# When pairwise compatible layers are jointly compatible: notes on Al–Ti–N–O

**The statement.** Let three line compounds have non-collinear compositions, and let each pair of them be joined by a tie line. In a non-degenerate ternary system the three fail to coexist if and only if a stable phase lies inside their triangle. In a non-degenerate quaternary system they fail if and only if a stable phase lies inside the triangle or another tie line pierces it.

## Note 1, on "compatible"

Temperature and pressure are fixed, and finitely many phases of fixed composition are admitted. Phase $i$ has Gibbs energy $G_i$ per mole of formula units and contains $a_{ie}$ atoms of element $e$ per formula unit. Equilibrium minimises $\sum_i n_iG_i$ over amounts $n_i\ge 0$ at fixed element totals $b_e=\sum_i n_ia_{ie}$.

For any set of element chemical potentials $\mu_e$, define the slack

$$s_i=G_i-\sum_e a_{ie}\mu_e ,\qquad\text{so that}\qquad \sum_i n_iG_i=\sum_e b_e\mu_e+\sum_i n_is_i .$$

A set of phases is *compatible* if some $\mu$ gives $s_i=0$ for its members and $s_j\ge0$ for all other phases. The identity then shows that every mixture of the members is an equilibrium state. Conversely, by linear-programming duality, the phases present in an equilibrium state form a compatible set.

A tie line is a compatible pair, and a stable phase is a compatible set of one. *Non-degenerate* means that each attainable composition has one equilibrium state. The phases in a compatible set then admit no reaction among themselves: such a reaction would cost no Gibbs energy and would lead to a second equilibrium state. Their compositions are therefore the corners of a simplex (point, segment, triangle or tetrahedron).

## Note 2, on "if and only if"

Let $T$ be the triangle of compounds $A$, $B$, $C$, with all three pairs compatible.

*A stable phase inside, or a piercing tie line, forbids coexistence.* At the point where it meets the interior of $T$, the equilibrium state consists of that phase or that pair. If $A$, $B$, $C$ were compatible, their mixture would be a second equilibrium state at the same composition.

*Nothing else forbids it.* The simplexes of the compatible sets cover $T$. As there are finitely many, one of them, $\tau$, meets $T$ in a polygon $Q$ of non-zero area. At any point of $\tau$ the unique equilibrium state is a mixture of phases of $\tau$. Consider a corner $p$ of $Q$.

- Suppose $p$ is inside $T$. The phases present at $p$ span a face $\sigma$ of $\tau$, of dimension $k$. Near $p$, $\sigma$ meets the plane of $T$ in a set of dimension at least $k+2-d$, where $d=2$ for a ternary and $d=3$ for a quaternary system. If this set had dimension 1 or more, a segment in $Q$ would have $p$ in its interior, and $p$ would be no corner. Hence $k=0$ in a ternary system, and $k\le1$ in a quaternary one. These cases are a stable phase inside $T$ and a tie line piercing $T$.
- Suppose $p$ is inside an edge, say $AB$. The unique state at $p$ is $A+B$, so $A$ and $B$ belong to $\tau$. The whole edge lies in $Q$, and $p$ is no corner.

If neither obstacle exists, the corners of $Q$ can be $A$, $B$ and $C$ alone. A polygon of non-zero area needs at least three corners, so all three compositions lie in $\tau$. The unique state at each is the compound itself, so all three compounds belong to $\tau$ and are compatible.

## Note 3, on "ternary"

A plane cut through a quaternary system is not by itself a ternary system. The ternary criterion carries over to the cut if the equilibrium states at all its compositions consist of phases in the plane. The model below can break this condition.

## Note 4, the smallest quaternary model

A tie line that pierces a triangle needs two phases besides the three corners. Five phases are therefore the minimum. Take

$$A=\mathrm{Al_2O_3},\quad B=\mathrm{TiN},\quad C=\mathrm{TiO_2},\quad D=\mathrm{AlN},\quad E=\mathrm{Ti_3O_5},$$

each at its written composition, and admit no other phase. The first four formulas are linearly independent: with the elements ordered Al, Ti, N, O, their determinant is $-1$. Five phases made of four elements thus have one independent reaction,

$$\mathrm{Al_2O_3}+2\,\mathrm{TiN}+\mathrm{TiO_2}\;\rightarrow\;2\,\mathrm{AlN}+\mathrm{Ti_3O_5},$$

$$\Delta=2G_D+G_E-G_A-2G_B-G_C .$$

Both sides contain 12 atoms. Dividing by 12 gives the common composition: atomic fractions 1/6 Al, 1/4 Ti, 1/6 N and 5/12 O. It lies inside the triangle $ABC$, with shares of atoms 5/12, 1/3 and 1/4 in $A$, $B$ and $C$. It also lies on the segment $DE$, with shares 1/3 and 2/3. The segment pierces the triangle there.

At fixed element totals the state can move along this one reaction, and its Gibbs energy changes by $\Delta$ per mole of reaction. For $\Delta\neq0$ the minimum is unique, so the model is non-degenerate.

## Note 5, why the pair tests see nothing

Start with $A$ and $B$ alone. The forward reaction lacks $C$, and the reverse reaction lacks $D$ and $E$. Nothing can happen, whatever the sign of $\Delta$. The same argument holds for $B+C$ and for $A+C$. All three pairs are compatible for every value of $\Delta$.

With all three present, the forward reaction can run. Its largest possible extent is

$$\xi=\min\!\left(n_A,\ \tfrac12 n_B,\ n_C\right).$$

If $\Delta<0$, it runs to this extent and releases $\xi|\Delta|$. If $\Delta>0$, the three phases stay as they are. Hence, for $\Delta\ne0$,

$$A,B,C\ \text{jointly compatible}\iff\Delta>0 .$$

## Note 6, one pierced point spoils the whole triangle

Take one mole of atoms, with shares $u_A,u_B,u_C$ in the three compounds. Their formula units contain 5, 2 and 3 atoms, so the extent in moles is

$$\xi=\min\!\left(\frac{u_A}{5},\frac{u_B}{4},\frac{u_C}{3}\right).$$

This is positive wherever all three shares are positive. For $\Delta<0$, every mixture of the three compounds is therefore unstable, not just the one at the pierced point. On the edges $\xi=0$, which is the pair result again.

Since $u_A\ge5\xi$, $u_B\ge4\xi$ and $u_C\ge3\xi$, the sum $u_A+u_B+u_C=1$ gives $\xi\le1/12$. Equality holds at the pierced point. The largest energy gain is thus $|\Delta|/12$ per mole of atoms.

## Note 7, numbers for the model

Let the reaction energy have the assumed value $\Delta=$ −20 kJ/mol. It is a parameter of the model, and the results below are the model's. Start with 2.0 mol of $\mathrm{Al_2O_3}$, 3.0 mol of $\mathrm{TiN}$ and 1.8 mol of $\mathrm{TiO_2}$.

TiN runs out first, at $\xi=$ 1.50 mol. The equilibrium state is:

| Phase | Initial amount (mol) | Final amount (mol) |
|---|---:|---:|
| $\mathrm{Al_2O_3}$ | 2.0 | 0.500 |
| $\mathrm{TiN}$ | 3.0 | 0 |
| $\mathrm{TiO_2}$ | 1.8 | 0.300 |
| $\mathrm{AlN}$ | 0 | 3 |
| $\mathrm{Ti_3O_5}$ | 0 | 1.50 |

The Gibbs energy changes by −30 kJ. At the pierced point the mixture $A+B+C$ lies 17.3 meV per atom above the equilibrium Gibbs energy.

One pierced point makes every mixture of the three compounds unstable, as the energy of $A+B+C$ above equilibrium shows when plotted against $u_A$ for three fixed ratios $u_B/u_C$, with $\Delta=$ −20 kJ/mol. Each curve is positive everywhere between the edge $BC$ at $u_A=0$ and the corner $A$ at $u_A=1$. Only the line with $u_B/u_C=4/3$ passes through the pierced point, where it reaches the largest value, 17.3 meV per atom.

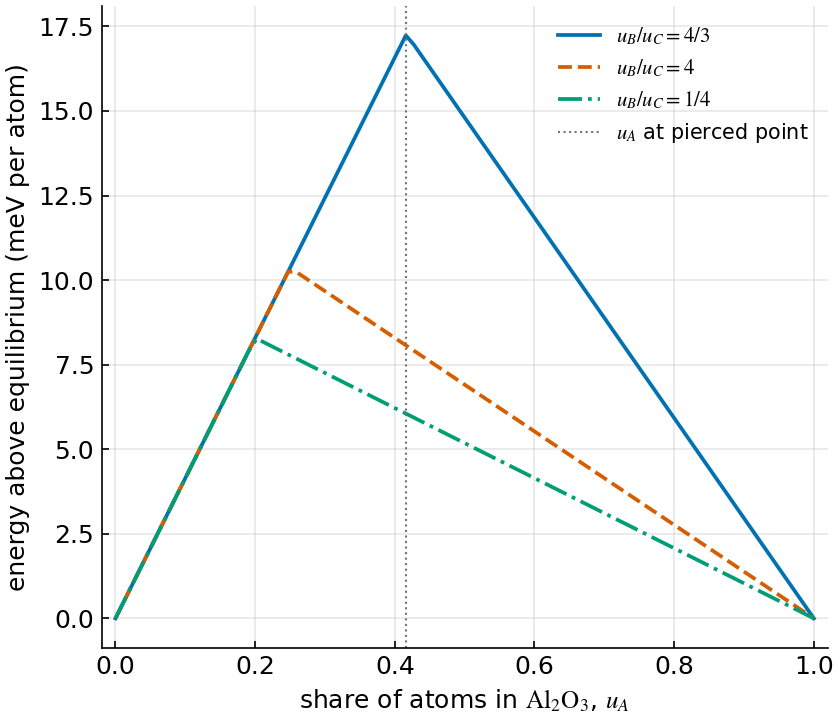

## Note 8, the same failure in chemical potentials

Apply the combination that defines $\Delta$ to the slacks. The chemical potentials cancel because the reaction is balanced:

$$2s_D+s_E-s_A-2s_B-s_C=\Delta .$$

Joint compatibility requires $s_A=s_B=s_C=0$ and hence $2s_D+s_E=\Delta$. For $\Delta<0$ no non-negative slacks satisfy this.

Each pair nevertheless has suitable potentials. Because the first four formulas are independent, $s_A,s_B,s_C,s_D$ can be chosen freely, and the identity fixes $s_E$. For $\Delta<0$ the following choices make all slacks non-negative:

| Coexisting phases | Slack of the absent phase | Value (kJ/mol) |
|---|---|---:|
| $A,B,D,E$ | $s_C=-\Delta$ | 20 |
| $B,C,D,E$ | $s_A=-\Delta$ | 20 |
| $A,C,D,E$ | $s_B=-\Delta/2$ | 10 |

Three pair tests thus establish a set of potentials for each pair. They do not establish one set that serves all three compounds.

The table also gives a full count. Each of the 10 pairs among the five phases occurs in some row, so all 10 pairs are compatible. Of the 10 triples, 9 occur in some row. The missing one is $ABC$. No incompatible pair signals the failure. The compatible pair $DE$ does, because its tie line pierces the triangle $ABC$.

For $\Delta>0$ the coexisting sets are $A,B,C,D$, with $s_E=\Delta$, and $A,B,C,E$, with $s_D=\Delta/2$. Now $D$ and $E$ are incompatible, since their mixture lowers its Gibbs energy by the reverse reaction. For $\Delta\neq0$ the tie line $DE$ and the coexistence triangle $ABC$ exclude each other, as the general statement demands.

## Note 9, the ternary counterpart

Four phases of a ternary system, no three of them collinear, have one independent reaction, and all four take part in it. Two patterns are possible.

**Three against one.** Admit Ti, Al, TiN and $\mathrm{Ti_2AlN}$, again at fixed compositions:

$$\mathrm{Ti}+\mathrm{Al}+\mathrm{TiN}\rightarrow\mathrm{Ti_2AlN},\qquad \delta=G_{\mathrm{Ti_2AlN}}-G_{\mathrm{Ti}}-G_{\mathrm{Al}}-G_{\mathrm{TiN}} .$$

The product lies inside the triangle of the reactants, with atom shares 1/4, 1/4 and 1/2. No pair of reactants can react, but the three together react if $\delta<0$, which is when the inner phase is stable. For an assumed $\delta=$ −8 kJ/mol, the mixture of the three lies 20.7 meV per atom above the inner phase.

**Two against two.** Admit AlN, Ti, TiN and Al instead:

$$\mathrm{AlN}+\mathrm{Ti}\rightarrow\mathrm{TiN}+\mathrm{Al}.$$

Any three of these phases include both members of one side. If that side is unstable, a pair test already shows it. If all pairs among the three are compatible, that side can't lower its Gibbs energy by reacting, and the three coexist.

A four-phase ternary model thus hides a failure from the pair tests in the first pattern alone. In the quaternary model the mixture $2\,\mathrm{AlN}+\mathrm{Ti_3O_5}$ takes the place of the inner phase: its overall composition lies inside the triangle, though neither member does.

## Note 10, on "non-degenerate"

At $\Delta=0$ all five slacks can vanish together. The five phases are then jointly compatible, and $DE$ pierces $ABC$ without preventing its coexistence. The composition at the pierced point has more than one equilibrium state, so the premise of uniqueness is broken. With that premise restored, $\Delta\neq0$, the piercing tie line exists if and only if $\Delta<0$, and it then rules out the joint equilibrium of three pairwise compatible compounds.